# Desorption by multiple electronic transitions: friction and ladder models

A bond to a metal surface can be broken by a sequence of electronic transitions, each of which exchanges one vibrational quantum $\hbar\omega$ with the bond. Let $E_d=n\hbar\omega$ be the energy needed for desorption.

**Friction model.** Electrons at temperature $T_{\rm el}(t)$ heat a classical oscillator with friction coefficient $\gamma$. Its temperature $T_{\rm ads}$ and its desorption probability $P$ obey

$$\frac{dT_{\rm ads}}{dt}=\gamma\,(T_{\rm el}-T_{\rm ads}),\qquad P=\int dt\;\gamma\,\frac{E_d}{k_BT_{\rm ads}}\,e^{-E_d/k_BT_{\rm ads}}.\tag{1}$$

The second formula holds to leading order for a deep well, $E_d/k_BT_{\rm ads}\to\infty$, at fixed $\gamma$ and for a fixed course of $T_{\rm el}(t)$ that is smooth during the pulse. Its further premises are low friction, $P\ll1$, $T_{\rm ads}<2T_{\rm el}$, and a pulse that begins and ends with a cold adsorbate.

**Ladder model.** Let $\Gamma_\uparrow$ and $\Gamma_\downarrow$ be the rates of the vibrational transitions $0\to1$ and $1\to0$. For $\Gamma_\uparrow\ll\Gamma_\downarrow$ the desorption rate is

$$R\simeq n\,\Gamma_\uparrow\left(\frac{\Gamma_\uparrow}{\Gamma_\downarrow}\right)^{n-1}.\tag{2}$$

When a weak tunnelling current $I$ supplies the excitation, $R\propto I^n$.

Problems 1 to 5 derive both results from one master equation. Problems 6 and 7 apply them to a model of H₂ and D₂ desorption from the basal plane of ruthenium.

## Premises

- The reaction coordinate $q$ is a harmonic oscillator of mass $m$ and frequency $\omega$. The levels $j=0,\dots,n-1$ are bound. An adsorbate that reaches level $n$ desorbs and does not return, so $E_d$ is counted from the ground level.
- The metal has independent electrons with a constant density of states $\rho$ per spin and a Fermi distribution $f(\varepsilon)$ at a prescribed temperature $T_{\rm el}$.
- The coupling is $H'=g\,q\sum_{kk'\sigma}c^\dagger_{k\sigma}c_{k'\sigma}$ with a real constant $g$. Its mean value is absorbed in the equilibrium position. The remainder creates and destroys electron–hole pairs and is the non-adiabatic coupling of the model. There is no damping by phonons.
- The level populations change with golden-rule rates. Low friction is meant in Kramers' sense: $\gamma\ll\omega$, and the gain of energy, rather than the passage over the barrier, limits the rate. For a classical oscillator the condition is that the energy lost per period at the top of the well, $2\pi\gamma E_d/\omega$, is small against $k_BT_{\rm ads}$.

The elementary charge is $e>0$, and a dot denotes a time derivative.

## Problem 1. The rates of a single step

**(a)** Show that the step $j\to j-1$ has the rate $j\Gamma_\downarrow$ and the step $j\to j+1$ the rate $(j+1)\Gamma_\uparrow$, where

$$\Gamma_\downarrow=\gamma(1+N),\quad \Gamma_\uparrow=\gamma N,\quad N=\frac1{e^{\hbar\omega/k_BT_{\rm el}}-1},\quad \gamma=\frac{2\pi\hbar\rho^2g^2}{m}.\tag{3}$$

**(b)** A second electrode with density of states $\rho_t$ per spin exchanges electrons with the metal through the real tunnelling amplitude $w+g_tq$. Both conductors are at zero temperature, and the voltage satisfies $eV>\hbar\omega$. Show that, in terms of the elastic current $I$,

$$\Gamma_\uparrow=\eta\,\frac Ie\left(1-\frac{\hbar\omega}{eV}\right),\quad \Gamma_\downarrow=\gamma+\eta\,\frac Ie\left(1+\frac{\hbar\omega}{eV}\right),\quad \eta=\frac{\hbar g_t^2}{2m\omega w^2}.\tag{4}$$

**Solution.** (a) The coordinate connects neighbouring levels, with

$$|\langle j-1|q|j\rangle|^2=\frac{j\hbar}{2m\omega}.$$

This gives the factors $j$ and $j+1$. An electron that takes up the energy $W$ must start in an occupied state and end in an empty one. The available phase space is

$$S(W)=\int d\varepsilon\,f(\varepsilon)\,[1-f(\varepsilon+W)]=\frac{W}{1-e^{-W/k_BT_{\rm el}}}.$$

The last form follows because the integrand equals $[f(\varepsilon)-f(\varepsilon+W)]/(1-e^{-W/k_BT_{\rm el}})$ and the numerator integrates to $W$. Hence $S(\hbar\omega)=\hbar\omega(1+N)$ and $S(-\hbar\omega)=\hbar\omega N$. With a factor 2 for spin, the golden rule gives

$$\Gamma_{\downarrow,\uparrow}=2\,\frac{2\pi}{\hbar}\,\rho^2g^2\,\frac{\hbar}{2m\omega}\,S(\pm\hbar\omega),$$

which is Eq. (3). The difference $\Gamma_\downarrow-\Gamma_\uparrow=\gamma$ is independent of temperature and inversely proportional to the mass.

(b) At zero temperature $S(W)=W$ for $W>0$, and $S(W)=0$ otherwise. An electron that leaves the conductor with the higher Fermi level has the phase space $eV$ if it tunnels elastically, $eV-\hbar\omega$ if it excites the oscillator, and $eV+\hbar\omega$ if it removes a quantum. Tunnelling in the opposite direction has no phase space, since $eV>\hbar\omega$. The elastic rate is

$$\frac Ie=\frac{4\pi}{\hbar}\,\rho\rho_t\,w^2\,eV.$$

The inelastic rates follow on replacing $w^2$ by $g_t^2\hbar/2m\omega$ and $eV$ by $eV\mp\hbar\omega$. The pairs within the metal add $\gamma$ to $\Gamma_\downarrow$ and nothing to $\Gamma_\uparrow$, because $N=0$. The sum is Eq. (4).

## Problem 2. The adsorbate temperature

Show that on a ladder without upper end a Boltzmann distribution stays a Boltzmann distribution for any course of $T_{\rm el}(t)$. Derive the first formula of Eq. (1) as the classical limit.

**Solution.** The net probability current from level $j-1$ to level $j$, and the master equation for the populations $p_j$, are

$$J_j=j\,(\Gamma_\uparrow p_{j-1}-\Gamma_\downarrow p_j),\qquad \dot p_j=J_j-J_{j+1},\tag{5}$$

with $J_0=0$. Insert

$$p_j=(1-x)\,x^j,\qquad x=e^{-\hbar\omega/k_BT_{\rm ads}}.$$

The total population of the levels from $j$ upward is $x^j$. By Eq. (5) it changes at the rate $J_j$, so

$$j\,x^{j-1}\dot x=j\,(1-x)\,x^{j-1}(\Gamma_\uparrow-\Gamma_\downarrow x).$$

The index $j$ cancels. All the equations (5) are therefore satisfied if

$$\dot x=(1-x)(\Gamma_\uparrow-\Gamma_\downarrow x).\tag{6}$$

The mean quantum number is $\nu=x/(1-x)$. With the thermal rates (3), Eq. (6) becomes

$$\dot\nu=\Gamma_\uparrow(1+\nu)-\Gamma_\downarrow\nu=\gamma\,(N-\nu).\tag{7}$$

Thus $\gamma$ is the rate at which the vibrational energy relaxes. When $\hbar\omega$ is small against both thermal energies, $N\simeq k_BT_{\rm el}/\hbar\omega-\tfrac12$ and $\nu\simeq k_BT_{\rm ads}/\hbar\omega-\tfrac12$. Equation (7) then reads $\dot T_{\rm ads}=\gamma(T_{\rm el}-T_{\rm ads})$.

## Problem 3. Escape from the truncated ladder

Let the rates be constant, with $r=\Gamma_\uparrow/\Gamma_\downarrow<1$. Define the desorption rate $R$ as the inverse of the mean time needed to climb from level 0 to level $n$. Show that

$$\frac1R=\frac1{\Gamma_\downarrow-\Gamma_\uparrow}\sum_{j=1}^{n}\frac{r^{-j}-1}{j}.\tag{8}$$

**Solution.** Return each adsorbate that reaches level $n$ to level 0 at once. In the resulting steady state one adsorbate escapes per mean climbing time. The same current $J_j=R$ then flows through every step $j=1,\dots,n$, and $p_n=0$. Division of $J_j$ in Eq. (5) by $j\Gamma_\uparrow r^{j-1}$ gives

$$\frac{p_{j-1}}{r^{j-1}}-\frac{p_j}{r^j}=\frac{R}{j\,\Gamma_\uparrow r^{j-1}}.$$

Summed from $j=i+1$ to $n$, the left side telescopes:

$$p_i=R\,r^i\sum_{j=i+1}^{n}\frac1{j\,\Gamma_\uparrow r^{j-1}}.$$

The bound populations add up to 1. Exchanging the order of the two sums and using $\sum_{i=0}^{j-1}r^i=(1-r^j)/(1-r)$ yields

$$\frac1R=\sum_{j=1}^n\frac{1-r^j}{j\,(1-r)\,\Gamma_\uparrow r^{j-1}}.$$

Since $(1-r)\Gamma_\uparrow/r=\Gamma_\downarrow-\Gamma_\uparrow$, this is Eq. (8).

## Problem 4. The power law and the Kramers rate

Derive three limits of Eq. (8).

**(a)** For $r\to0$ at fixed $n$, the rate is Eq. (2). If the current is varied at fixed $V$ and fixed $g_t/w$, then for $I\to0$

$$R\simeq n\gamma\left[\frac{\eta I}{e\gamma}\left(1-\frac{\hbar\omega}{eV}\right)\right]^n.\tag{9}$$

**(b)** For thermal rates and $n\to\infty$ at fixed $r$,

$$R\simeq\gamma\,n\,(1-r)\,r^n.\tag{10}$$

**(c)** For a classical oscillator at the temperature $T=T_{\rm el}=T_{\rm ads}$, with $b=E_d/k_BT\gg1$,

$$R\simeq\gamma\,b\,e^{-b}.\tag{11}$$

**Solution.** (a) As $r\to0$ the term $r^{-n}/n$ dominates the sum, and $\Gamma_\downarrow-\Gamma_\uparrow\to\Gamma_\downarrow$. Hence

$$R\simeq n\Gamma_\downarrow r^n=n\Gamma_\uparrow r^{n-1}.$$

In this product $r^{n-1}$ is the population of the highest bound level and $n\Gamma_\uparrow$ is the rate of the last step. By Eq. (4), $\Gamma_\uparrow$ is proportional to $I$, while $\Gamma_\downarrow\to\gamma$ as $I\to0$. This gives Eq. (9). The exponent of the current is the number of quanta, $n=E_d/\hbar\omega$.

(b) Put $j=n-l$. Then

$$\sum_{j=1}^n\frac{r^{-j}}j=\frac{r^{-n}}n\sum_{l=0}^{n-1}\frac{n}{n-l}\,r^l.$$

The factor $n/(n-l)$ tends to 1 and is bounded by $l+1$. By dominated convergence the last sum tends to $1/(1-r)$. The remaining part of Eq. (8), $\sum_j1/j$, grows as $\ln n$ and drops out against $r^{-n}/n$. With $\Gamma_\downarrow-\Gamma_\uparrow=\gamma$, Eq. (10) follows.

(c) The thermal rates have $r=e^{-\hbar\omega/k_BT}=e^{-b/n}$. The classical limit is $n\to\infty$ at fixed $b$. Equation (8) is then a Riemann sum in $u=bj/n$:

$$\frac\gamma R=\int_0^b\frac{e^u-1}{u}\,du.$$

For $b\gg1$ the upper end dominates, and the leading term of the integral is $e^b/b$. The result, Eq. (11), is the low-friction Kramers rate of the truncated oscillator. It is proportional to $\gamma$ and does not contain $\omega$.

## Problem 5. The yield of a heat pulse

Let $T_{\rm el}(t)$ vary smoothly during the pulse, and let $x(t)$ solve Eq. (6). Assume a deep well, $n(1-x)\gg1$, a small yield, $P\ll1$, and $T_{\rm ads}<2T_{\rm el}$. Show that to leading order in the depth of the well, for a given course of $T_{\rm el}$, the desorption current is

$$J_n=\gamma\,n(1-x)\,x^n+\frac{d}{dt}\left[x^n+\frac{n}{n+1}\,x^{n+1}\right].\tag{12}$$

Deduce the yield of a pulse that begins and ends cold,

$$P=\int dt\;\gamma\,n\,(1-x)\,x^n,\tag{13}$$

and its classical limit, the second formula of Eq. (1).

**Solution.** Because $P\ll1$, the distribution well below the top is that of Problem 2. The condition $p_n=0$ changes it in a layer under the top whose width, counted in levels, does not grow with $n$. Within this layer the factors $j$ and $j+1$ in Eq. (5) equal $n$ to leading order:

$$\dot p_j=n\Gamma_\downarrow(p_{j+1}-p_j)+n\Gamma_\uparrow(p_{j-1}-p_j).$$

The layer adjusts at a rate proportional to $n$, whereas $x$, $\Gamma_\uparrow$ and $\Gamma_\downarrow$ change at rates independent of $n$. The coefficients can therefore be frozen. The solutions have the form $e^{st}y^j$, with

$$s=n\left(\Gamma_\downarrow y+\frac{\Gamma_\uparrow}{y}-\Gamma_\downarrow-\Gamma_\uparrow\right).$$

For $y=x$, Eq. (6) shows that $s=n\dot x/x$, which is the growth rate of $x^n$. This root is the continuation of the Boltzmann distribution into the layer. The equation for $y$ is quadratic, and the product of its roots is $r$. The second root with the same $s$ is thus $y=r/x$. The combination that vanishes at $j=n$ is

$$p_j=(1-x)\,x^n\left[x^{\,j-n}-(r/x)^{\,j-n}\right].$$

The ratio of the second term to the first is $(x^2/r)^{n-j}$. It decays towards the interior of the well if $x^2<r$. Since $r=e^{-\hbar\omega/k_BT_{\rm el}}$, this is the premise $T_{\rm ads}<2T_{\rm el}$.

The current out of the well is

$$J_n=n\Gamma_\uparrow p_{n-1}=n(1-x)\,x^{n-1}\,(\Gamma_\uparrow-\Gamma_\downarrow x^2).$$

Split the last factor as

$$\Gamma_\uparrow-\Gamma_\downarrow x^2=\gamma x+(1+x)(\Gamma_\uparrow-\Gamma_\downarrow x).$$

By Eq. (6) the second part contributes $n(1+x)x^{n-1}\dot x$ to $J_n$, which is the time derivative in Eq. (12).

The first term of Eq. (12) is the steady rate (10) taken at the adsorbate temperature. The second term raises the current while the adsorbate heats up and lowers it while the adsorbate cools. Its time integral is the difference between the final and initial values of the bracket. A pulse begins and ends cold when both values are small against $P$, and Eq. (13) then remains.

In the classical limit put $b=E_d/k_BT_{\rm ads}$. Then $x^n=e^{-b}$, $n(1-x)\to b$ and $x\to1$, so

$$J_n=\gamma\,b\,e^{-b}+2\,\frac{d}{dt}e^{-b}.\tag{14}$$

Integration over the pulse gives Eq. (1). The integrand of Eq. (1) thus gives the total yield, although it differs from the instantaneous desorption current whenever $T_{\rm el}\ne T_{\rm ads}$.

## Problem 6. An exponential pulse in the friction model

Let $T_{\rm el}=T_0+\Delta T\,e^{-t/\tau}$ for $t>0$, with $T_{\rm ads}(0)=T_0$ and $\lambda=\gamma\tau\ge2$. Show that the adsorbate reaches its highest temperature $T_m$ at the time $t_m$, where

$$t_m=\tau\,\frac{\ln\lambda}{\lambda-1},\qquad T_m=T_0+\Delta T\,\lambda^{-1/(\lambda-1)}.\tag{15}$$

Put $b_m=E_d/k_BT_m$. Show also that, in the limit $E_d\to\infty$ at fixed $\lambda$, $T_0$ and $\Delta T>0$, the yield of Eq. (1) up to a fixed time beyond the peak is

$$P\simeq\sqrt{\frac{2\pi\lambda E_d}{k_B(T_m-T_0)}}\;e^{-b_m}.\tag{16}$$

**Solution.** The linear equation for $T_{\rm ads}$ has the solution

$$T_{\rm ads}=T_0+\Delta T\,\frac{\lambda}{\lambda-1}\left(e^{-t/\tau}-e^{-\gamma t}\right).\tag{17}$$

For $\lambda\ge2$ the factor $\lambda/(\lambda-1)$ is at most 2. The premise $T_{\rm ads}<2T_{\rm el}$ therefore holds throughout the pulse.

The derivative of Eq. (17) vanishes when $e^{-t/\tau}=\lambda e^{-\gamma t}$, which gives $t_m$. At that time $T_{\rm ads}=T_{\rm el}$ by Eq. (1), which gives $T_m$.

Differentiating the temperature equation once more yields, at the peak,

$$\ddot T_{\rm ads}=\gamma\,\dot T_{\rm el}=-\frac{\gamma\,(T_m-T_0)}{\tau}.$$

The exponent $b(t)$ has its minimum there, with the curvature

$$\ddot b=\frac{\gamma E_d\,(T_m-T_0)}{k_BT_m^2\,\tau}.$$

Laplace's method turns the integral in Eq. (1) into $\gamma\,b_me^{-b_m}\sqrt{2\pi/\ddot b}$. Inserting $\ddot b$ gives Eq. (16).

## Problem 7. H₂ and D₂ from a model of a ruthenium surface

Represent the recombination of two adsorbed atoms on the basal plane of ruthenium by one coordinate $q$, whose mass doubles from H₂ to D₂. The potential and the electronic quantities $\rho$, $g$ and $g_t/w$ are the same for both isotopes. All parameters of the surface are assumed, so the results belong to the model and are not data on ruthenium.

For H₂, assume a vibrational quantum of 120 meV and a relaxation time $1/\gamma$ of 1 ps. Assume a barrier $U$ of 1.1 eV above the minimum of the potential. Level $n$ is the first level with $(n+\tfrac12)\hbar\omega\ge U$. In the friction model $\hbar\omega\to0$, and hence $E_d=U$ for both isotopes.

**(a)** Assume a pulse with $T_0$ = 100 K, $\Delta T$ = 2500 K and $\tau$ = 5 ps. Find the yields per pair of atoms up to $t_f$ = 10 ps, and the isotope ratio, in the friction model.

**(b)** Find the same quantities from the master equation of the ladder.

**(c)** At zero temperature, drive the pair with a tunnelling current at $V$ = 1 V, assuming $\eta$ = 0.01 for H₂. Find the rates at $I_1$ = 250 nA and $I_2$ = 500 nA, and the effective exponent $\ln(R_2/R_1)/\ln(I_2/I_1)$.

**Solution.** At a fixed force constant $\omega\propto m^{-1/2}$. Equations (3) and (4) give $\gamma\propto m^{-1}$ and $\eta\propto m^{-1/2}$. The parameters of the two isotopes are as follows.

| Quantity | H₂ | D₂ |
|---|---|---|
| $\hbar\omega$ (meV) | 120 | 84.9 |
| $1/\gamma$ (ps) | 1 | 2 |
| $\gamma/\omega$ | 0.0055 | 0.0039 |
| $\lambda=\gamma\tau$ | 5 | 2.50 |
| $n$ | 9 | 13 |
| $n\hbar\omega$ (eV) | 1.08 | 1.10 |

(a) Both values of $\lambda$ exceed 2, so Problem 6 applies. The peak follows from Eq. (15). The yield follows from numerical integration of Eq. (1) with the temperature (17), or from the closed form (16).

| Quantity | H₂ | D₂ |
|---|---|---|
| $t_m$ (ps) | 2.01 | 3.05 |
| $T_m$ (K) | 1772 | 1457 |
| $b_m$ | 7.20 | 8.76 |
| Loss per period, $2\pi\gamma U/\omega$, over $k_BT_m$ | 0.25 | 0.21 |
| $P$ from Eq. (1) | 0.0123 | 0.00198 |
| $P$ from Eq. (16) | 0.0115 | 0.00191 |
| End term $2e^{-b(t_f)}$ of Eq. (14), over $P$ | 4.0 × 10⁻⁹ | 1.9 × 10⁻⁶ |

The isotope ratio from Eq. (1) is 6.2. Equation (16) resolves it into two factors:

$$\frac{P_{\rm H_2}}{P_{\rm D_2}}\simeq\sqrt{2\,\frac{T_m^{\rm D}-T_0}{T_m^{\rm H}-T_0}}\;\exp\!\left[\frac U{k_B}\left(\frac1{T_m^{\rm D}}-\frac1{T_m^{\rm H}}\right)\right].$$

The square root is 1.27 and the exponential is 4.74. At a constant common temperature, Eq. (11) would give the ratio of the friction coefficients, which is 2. The pulse gives a larger ratio because the heavier isotope follows the electrons more slowly. It peaks later, when the electrons have cooled further, and its highest temperature is lower by 315 K.

The temperature $T_{\rm ads}$ of each isotope, from Eq. (17), is plotted against time together with $T_{\rm el}$, for $T_0$ = 100 K, $\Delta T$ = 2500 K and $\tau$ = 5 ps. Each adsorbate curve peaks where it crosses the falling electron curve and lies above it afterwards. H₂, with $1/\gamma$ = 1 ps, meets the electrons at 1772 K, whereas D₂, with $1/\gamma$ = 2 ps, meets them only when they have cooled to 1457 K.

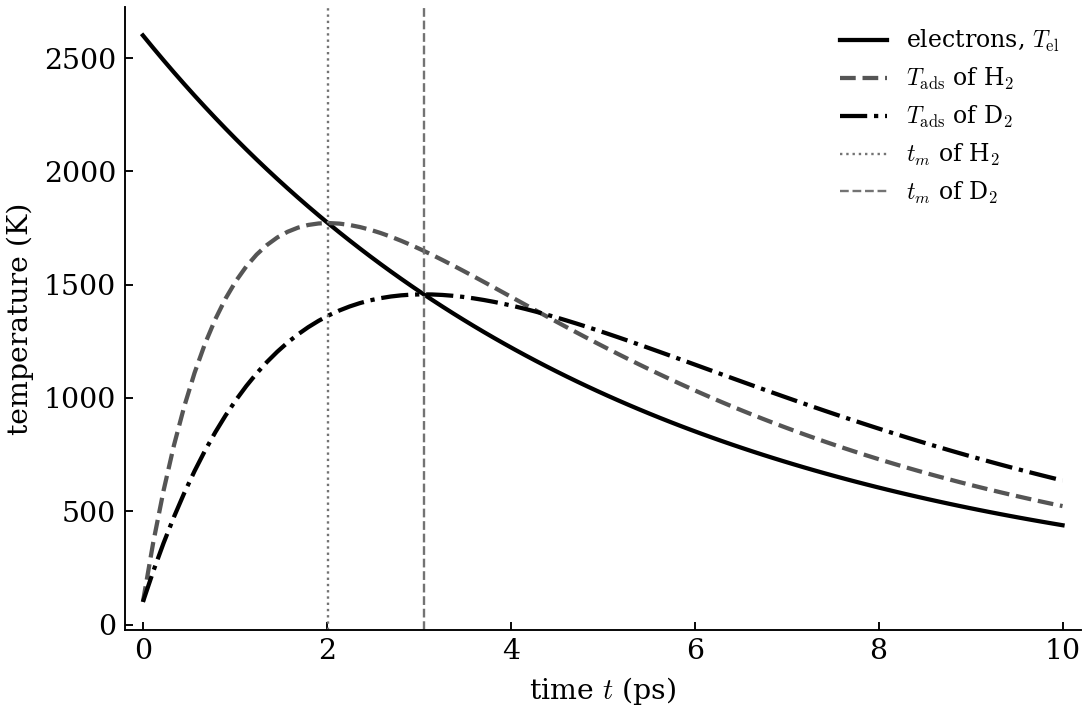

(b) Write Eq. (5) with the rates (3) as $\dot{\mathbf p}=M(t)\,\mathbf p$ for the levels $0,\dots,n$, with no transitions out of level $n$. Start from the Boltzmann distribution at $T_0$. Divide the time up to $t_f$ into 40 equal steps of length $\delta t$, and in each step apply $e^{M\delta t}$ with $T_{\rm el}$ taken at the midpoint. The yield is $p_n(t_f)$.

The result is 0.011 for H₂ and 0.0020 for D₂, a ratio of 5.7. For these parameters each ladder yield differs from the yield of Eq. (1) by less than a quarter of the latter.

(c) Inserting the rates (4) into Eq. (8) gives the following values.

| Quantity | H₂ | D₂ |
|---|---|---|
| $r$ at $I_1$ | 0.0135 | 0.0197 |
| $R_1$ (s⁻¹) | 1.3 × 10⁻⁴ | 4.4 × 10⁻¹⁰ |
| $R_2$ (s⁻¹) | 0.057 | 2.6 × 10⁻⁶ |
| Effective exponent | 8.76 | 12.5 |
| Exponent for $I\to0$, Eq. (9) | 9 | 13 |

Each effective exponent lies between $n-1$ and $n$. By Eq. (4) the current also increases $\Gamma_\downarrow$, so $r$ grows more slowly than in proportion to $I$.

At the same current D₂ has the larger $r$, since its friction is halved while $\eta$ falls by a factor $\sqrt2$. It must nevertheless climb 4 more steps, and at $I_1$ the model desorbs H₂ faster than D₂ by a factor of 3.0 × 10⁵.